A CMOS chip contains two transistors nobody asked for: an npn and a pnp, each feeding the other's base. If current is injected into the npn base node, the pair can stay quietly off or switch itself on, which is latch-up. In a two-transistor model with constant gains at 325 K, the boundary is set by a loop gain $G=1$. That condition has a simple geometric form, and it begins with charge conservation at one node.

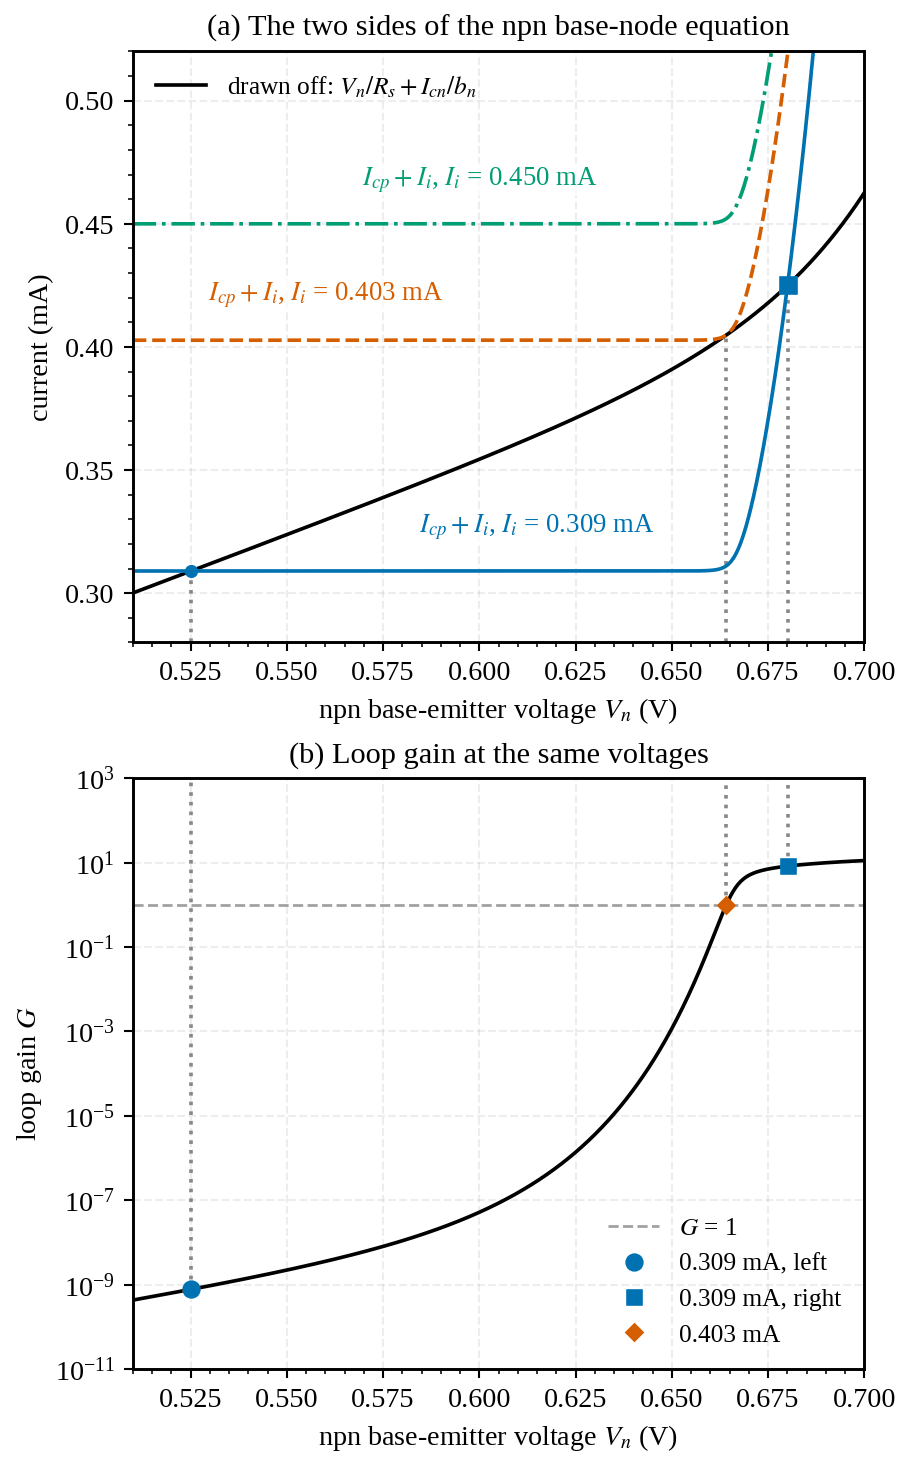

**What leaves the node.** At base-emitter voltage $V_n$, a current $V_n/R_s$ escapes through the substrate resistance $R_s$ = 1700 Ω, and the npn takes its base current $I_{cn}/b_n$, its collector current divided by its gain. The first term is a straight line in $V_n$. The second is exponential and gives the black curve its upward bend on the right.

**What enters.** The injected current $I_i$ arrives together with the pnp collector current $I_{cp}$. Since $I_{cp}$ is fixed by $V_n$ alone, changing $I_i$ slides the same coloured curve up or down without altering its shape. A steady state is a crossing with the black curve.

**Why the coloured curves have a knee.** The npn collector current flows largely through the well resistance $R_w$ = 2000 Ω until the pnp conducts appreciably. The pnp base-emitter voltage is then $V_p\approx R_wI_{cn}$. So $I_{cn}$ grows exponentially with $V_n$, and $I_{cp}$ grows exponentially with $I_{cn}$: an exponential inside an exponential. This is also why the curve in (b) steepens even on a logarithmic axis.

**Which crossings hold.** Take the blue curve and nudge $V_n$ upward from the round marker. Black now lies above blue, more current leaves than enters, and the voltage falls back. Do the same at the square: blue lies above black, and the surplus drives $V_n$ further up. Both points balance the currents, but only the left one is a state in which the circuit can rest.

**Where the loop gain enters.** The decision depended only on which curve is steeper. Follow a small change $dV_n$ round the loop: the npn changes $V_p$, the pnp changes $I_{cp}$, and the returning current is compared with the extra current the node loses. Hence

$$G=\frac{dI_{cp}/dV_n}{d\left(V_n/R_s+I_{cn}/b_n\right)/dV_n},$$

the coloured slope divided by the black slope. You can measure it in (a). Between 0.675 V and 0.687 V, roughly where it leaves the panel, the blue curve climbs by about 0.15 mA. Read the black curve's rise over the same interval and divide; the quotient should come close to the height of the blue square in (b).

**Why the off state ends at $G=1$.** Raise $I_i$ and the two crossings approach each other. On the orange curve they have merged into a single point of contact, where the slopes are equal. Follow the dotted line down from there to find the largest $V_n$ at which the off state can exist. With the green curve there is no contact at all: entering current exceeds leaving current at every voltage drawn, so $V_n$ must climb. The latched state it heads for involves saturated transistors and lies outside these equations; a separate estimate puts its holding voltage near 0.85 V, well below the 3.3 V supply, so it can persist.

**How little the pnp has to deliver.** At the point of contact the orange curve has barely left its flat part. The node is losing 0.405 mA, of which 0.403 mA is injected; the pnp supplies only about 0.002 mA, half a percent. Yet the loop gain is already one, because gain concerns changes, not amounts. There, an extra 1 mV on $V_n$ raises $I_{cn}$ by about 8.5 µA, which across $R_w$ alone would be 17 mV; the pnp's own base current trims this to about 15 mV. Since $I_{cp}$ grows by a factor $e$ for every 28 mV of $V_p$, that single millivolt multiplies it by about $e^{15/28}\approx1.7$. A current almost too small to see in the balance is thus steep enough to end it.

**Why the gain then levels off.** Farther right, the transistor bases take a growing share of the current from the resistors. If they took all of it, $G$ would reach the product of the two current gains, $16.9\times0.9\approx15$. The curve in (b) is bending towards that ceiling when the panel ends.

The run behind this took 0.04 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
